# Weakest-cell scaling in one 8 kilobyte DRAM row

## The groups that matter

**Lecturer:** Let the threshold $N$ of a cell be the number of activations of one fixed neighbouring row, between two refreshes of the cell, at which its bit flips. Data pattern, timing and temperature are held fixed. For now $N$ is a continuous variable. The premises are that the $M$ thresholds in a row are independent and share the Weibull distribution

$$F(N)=1-e^{-(N/N_0)^\beta},\qquad N_0>0,\ \beta>0 .$$

With 1024 bytes to the kilobyte, 8 bits to the byte and one cell to the bit, the row has $M=$ 65536 cells. The model takes an assumed scale $N_0=$ 500000 and an assumed shape $\beta=$ 4.

**Student:** Counts are pure numbers. What can dimensional analysis do here?

**Lecturer:** Count in bursts of ten activations instead of single ones. Then $N$ and $N_0$ both shrink tenfold, and $F$ is unchanged. The mean of the row minimum must therefore have the form

$$\langle N_{\min}\rangle=N_0\,f(M,\beta).$$

**Student:** That leaves $f$ open. With $M$ times as many chances to fail, why not $f\propto 1/M$?

**Lecturer:** The row survives to $N$ if every cell does, so independence multiplies the survival probabilities:

$$S_M(N)=\left[e^{-(N/N_0)^\beta}\right]^M=e^{-M(N/N_0)^\beta}=e^{-(N/N_M)^\beta},\qquad N_M=N_0M^{-1/\beta}.$$

The minimum is again Weibull, with the same $\beta$ and a smaller scale. For a non-negative variable the mean is the integral of the survival probability. With $t=(N/N_M)^\beta$,

$$\langle N_{\min}\rangle=\int_0^\infty S_M\,dN=\frac{N_M}{\beta}\int_0^\infty t^{1/\beta-1}e^{-t}\,dt=N_0M^{-1/\beta}\,\Gamma\!\left(1+\frac1\beta\right).$$

Your $1/M$ is the case $\beta=1$. For the model row, $N_M=$ 31250 and the mean is 28325 activations.

## Small and large activation counts

**Student:** A mean does not tell me whether a row survives a given count $n$.

**Lecturer:** Use the group $u=M(n/N_0)^\beta=(n/N_M)^\beta$. The probability of at least one flip is

$$P=1-e^{-u}=u-\frac{u^2}{2}+O(u^3)\quad(u\ll1),\qquad P=1-e^{-u}\to1\quad(u\gg1).$$

For small counts the leading term is a power law in $n$, and the first correction lowers it by the fraction $u/2$. For large counts the departure from one is $e^{-u}$. The crossover $u=1$ lies at $n=N_M$.

At $n=$ 10000 the model gives $u=$ 0.0105 and $P=$ 0.0104. At $n=$ 50000 it gives $u=$ 6.55, and the row survives with probability 0.00142.

**Student:** Then at the higher count, are most of the cells gone?

**Lecturer:** No. One cell flips with probability $p=1-e^{-(n/N_0)^\beta}$, and the expected number of flipped cells is $Mp$. At that count $Mp=$ 6.55 out of 65536. The row crosses over at $N_M$ and the single cell at $N_0$, a factor $M^{1/\beta}=$ 16 apart.

Activation count $n$ runs along the horizontal axis of the figure, with $M=$ 65536, $\beta=$ 4 and $N_0=$ 500000 held fixed. On logarithmic axes the row's $P$ and the single cell's $p$ have the same shape: each rises as a power law and levels off at one near its own crossover, $N_M$ for the row and $N_0$ for the cell.

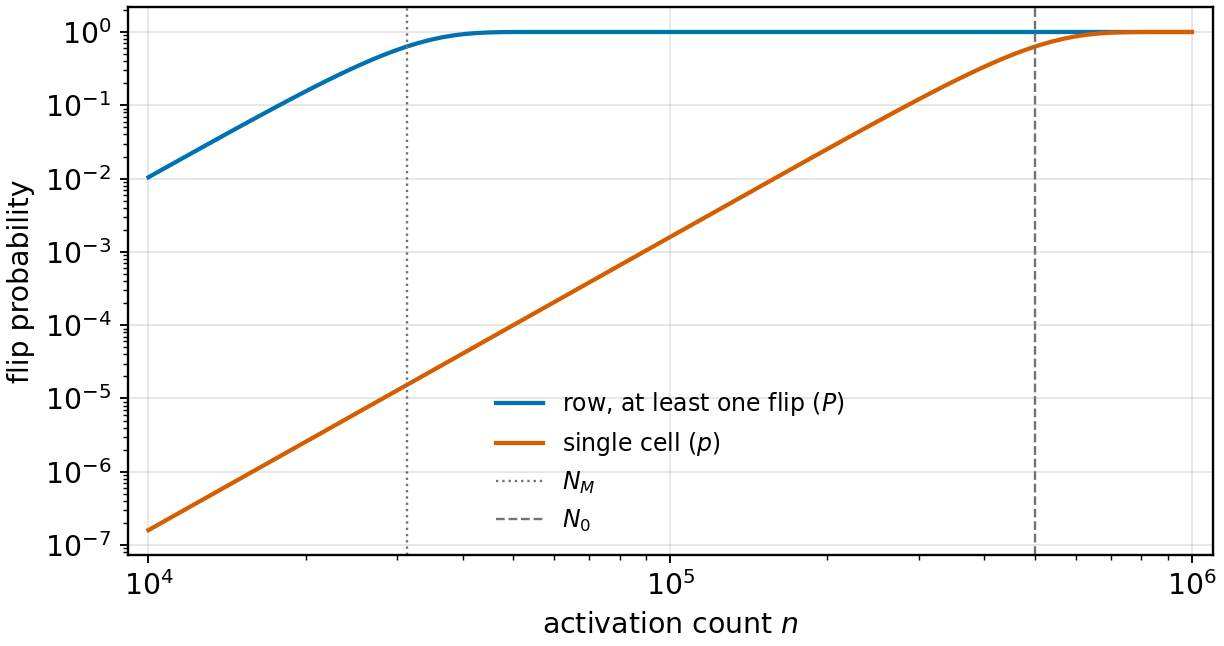

## Few and many cells

**Student:** Surely there is some row size at which the power law sets in.

**Lecturer:** Within the continuous model it holds from $M=1$ on, since

$$\frac{\partial\ln\langle N_{\min}\rangle}{\partial\ln M}=-\frac1\beta$$

contains no $M$. What changes is the size of the effect. For $\ln M\ll\beta$,

$$M^{-1/\beta}=1-\frac{\ln M}{\beta}+\frac{(\ln M)^2}{2\beta^2}-\cdots,$$

so the loss is a logarithmic correction. For $\ln M\gg\beta$ the factor is far below one and the full power is needed. It passes $1/e$ at $M=e^\beta$, which is 54.6 cells here. The row lies beyond that crossover. Doubling its length multiplies the mean by $2^{-1/\beta}=$ 0.841.

There is a second crossover if $n$ is fixed. Then $u=1$ at $M=(N_0/n)^\beta$, which is 6.25 × 10⁶ cells for $n=$ 10000.

**Student:** With so many cells, the minimum should at least become sharply defined relative to its mean.

**Lecturer:** The same substitution gives $\langle N_{\min}^2\rangle=N_M^2\,\Gamma(1+2/\beta)$. The relative standard deviation is therefore

$$\frac{\sigma}{\langle N_{\min}\rangle}=\sqrt{\frac{\Gamma(1+2/\beta)}{\Gamma(1+1/\beta)^2}-1}.$$

$M$ has cancelled. The model value is 0.281, for one cell and for the whole row alike. For large $\beta$ the ratio under the root is $1+\pi^2/(6\beta^2)+O(\beta^{-3})$, so the relative spread tends to $\pi/(\sqrt6\,\beta)$.

## Large shape parameter

**Student:** If $\beta$ is large, all cells are nearly alike. May I then drop $M$?

**Lecturer:** At fixed $M$ the limit $\beta\to\infty$ does give $\langle N_{\min}\rangle\to N_0$. The correction shows how large $\beta$ must be. Write $\varepsilon=1/\beta$ and use

$$\ln\Gamma(1+\varepsilon)=-\gamma\varepsilon+\frac{\pi^2}{12}\varepsilon^2+O(\varepsilon^3),$$

where $\gamma$ is Euler's constant. With $L=\ln M+\gamma$,

$$\frac{\langle N_{\min}\rangle}{N_0}=1-\frac{L}{\beta}+\frac{1}{\beta^2}\left(\frac{L^2}{2}+\frac{\pi^2}{12}\right)+O(\beta^{-3}).$$

The first correction is as large as the leading term at $\beta=L$, which is 11.7 for this row. So the condition is $\beta\gg L$, and $\beta\gg1$ does not suffice. Compare the model's shape with two further assumed ones:

| $\beta$ | full $\langle N_{\min}\rangle/N_0$ | to order $1/\beta$ | to order $1/\beta^2$ |
|---|---|---|---|
| 4 | 0.0567 | −1.92 | 2.39 |
| 16 | 0.484 | 0.271 | 0.540 |
| 64 | 0.834 | 0.818 | 0.835 |

**Student:** The first row of the table has a negative mean threshold.

**Lecturer:** That is the expansion used on the wrong side of its crossover. The cure is to keep $M^{-1/\beta}$ whole, because the large logarithm sits there.

## Small shape parameter

**Student:** And for $\beta\ll1$? A broader distribution should keep pushing the weakest cell down.

**Lecturer:** Stirling's formula, $\Gamma(1+z)=\sqrt{2\pi z}\,(z/e)^z[1+1/(12z)+O(z^{-2})]$, with $z=1/\beta$ gives

$$\frac{\langle N_{\min}\rangle}{N_0}=\sqrt{\frac{2\pi}{\beta}}\,(e\beta M)^{-1/\beta}\left[1+\frac{\beta}{12}+O(\beta^2)\right].$$

Look at the bracket $(e\beta M)^{-1/\beta}$. Once $e\beta M<1$ it exceeds one, and it diverges as $\beta\to0$ at fixed $M$. The mean must turn around.

**Student:** Where? And how can the mean rise if the weak cells get weaker?

**Lecturer:** Differentiate the logarithm with respect to $z=1/\beta$:

$$\frac{\partial\ln\langle N_{\min}\rangle}{\partial z}=\psi(1+z)-\ln M ,$$

with $\psi$ the digamma function. It increases with $z$, so there is one zero and it is a minimum. For large $z$, $\psi(1+z)=\ln z+1/(2z)+O(z^{-2})$, hence $e^{\psi(1+z)}=z+\tfrac12+O(1/z)$. For large $M$ the minimum lies at

$$\frac1{\beta_*}=M-\frac12+O\!\left(\frac1M\right).$$

For the row, $\beta_*=$ 1.53 × 10⁻⁵.

The median answers your second question. Setting $S_M=\tfrac12$ gives $N_{\rm med}=N_0(\ln2/M)^{1/\beta}$, which falls steadily as $\beta$ decreases, because $\ln2/M<1$. The ratio of mean to median, $\Gamma(1+1/\beta)(\ln2)^{-1/\beta}$, diverges as $\beta\to0$. The typical row weakens while rare rows with very large thresholds lift the mean.

## Whole activations

**Student:** You cannot apply a fraction of an activation. Does that not spoil the scaling?

**Lecturer:** It adds a group. One activation is now a fixed unit, so $N_0$ itself matters, and the rescaling argument no longer removes it. Let the flip occur at the first whole number not below $N_{\min}$. The mean of that integer is

$$\langle\lceil N_{\min}\rceil\rangle=\sum_{k=0}^\infty S_M(k).$$

Integration by parts on each unit interval, followed by summation, gives

$$\sum_{k=0}^\infty S_M(k)=\int_0^\infty S_M\,dx+\frac12+R,\qquad R=\int_0^\infty\left(x-\lfloor x\rfloor-\tfrac12\right)S_M'(x)\,dx .$$

**Student:** And $R$ is small because you say so?

**Lecturer:** Take $\beta>1$. The antiderivative of $x-\lfloor x\rfloor-\tfrac12$ that vanishes at the integers lies between $-\tfrac18$ and $0$. The slope $S_M'$ starts at zero, reaches one extremum and returns to zero, so $\int|S_M''|\,dx=2\max|S_M'|$. A second integration by parts gives

$$|R|\le\frac14\max|S_M'|=\frac{\beta}{4N_M}\,q^{\,q}e^{-q},\qquad q=\frac{\beta-1}{\beta},$$

since the extremum lies at $(x/N_M)^\beta=q$. For $N_M\gg\beta$ the leading correction is thus half an activation. In the model row $|R|$ is at most 1.22 × 10⁻⁵.

For $N_M\ll1$ the sum starts as

$$\langle\lceil N_{\min}\rceil\rangle=1+e^{-M/N_0^\beta}+e^{-2^\beta M/N_0^\beta}+\cdots .$$

At fixed $\beta$ and $N_0$ it tends to one as $M\to\infty$: the first activation flips a bit. The crossover $N_M=1$ lies at $M=N_0^\beta$, or 6.25 × 10²² cells for the model's parameters. If $M$ is fixed at the row's value instead, it lies at $\beta=\ln M/\ln N_0=$ 0.845.

**Student:** Then your turning point $\beta_*$ lies below that value.

**Lecturer:** Yes. Inserting $1/\beta_*=M-\tfrac12$ and Stirling's formula gives a continuous minimum of about $N_0\sqrt{2\pi M}\,e^{-M}$ for large $M$. For this row that is less than one activation, while the rounded mean cannot be less than one. The continuous mean's minimum value therefore does not carry over to whole activations.

## The crossovers together

| Varied | Held fixed | Crossover | Model row |
|---|---|---|---|
| count $n$ | $M,\beta,N_0$ | $n=N_0M^{-1/\beta}$ | 31250 activations |
| cells $M$ | $\beta$ | $M=e^\beta$ | 54.6 cells |
| shape $\beta$ | $M$ | $\beta=\ln M+\gamma$ | 11.7 |
| cells $M$, whole counts | $\beta,N_0$ | $M=N_0^\beta$ | 6.25 × 10²² cells |

**Student:** So the row sits above the second crossover and below the fourth.

**Lecturer:** And its shape parameter lies below the third. Hence the full factor $M^{-1/\beta}$ is needed, and rounding shifts the mean by half an activation to within the bound on $R$. Under the stated premises the row's mean threshold is $N_0M^{-1/\beta}\Gamma(1+1/\beta)=$ 28325 activations before rounding.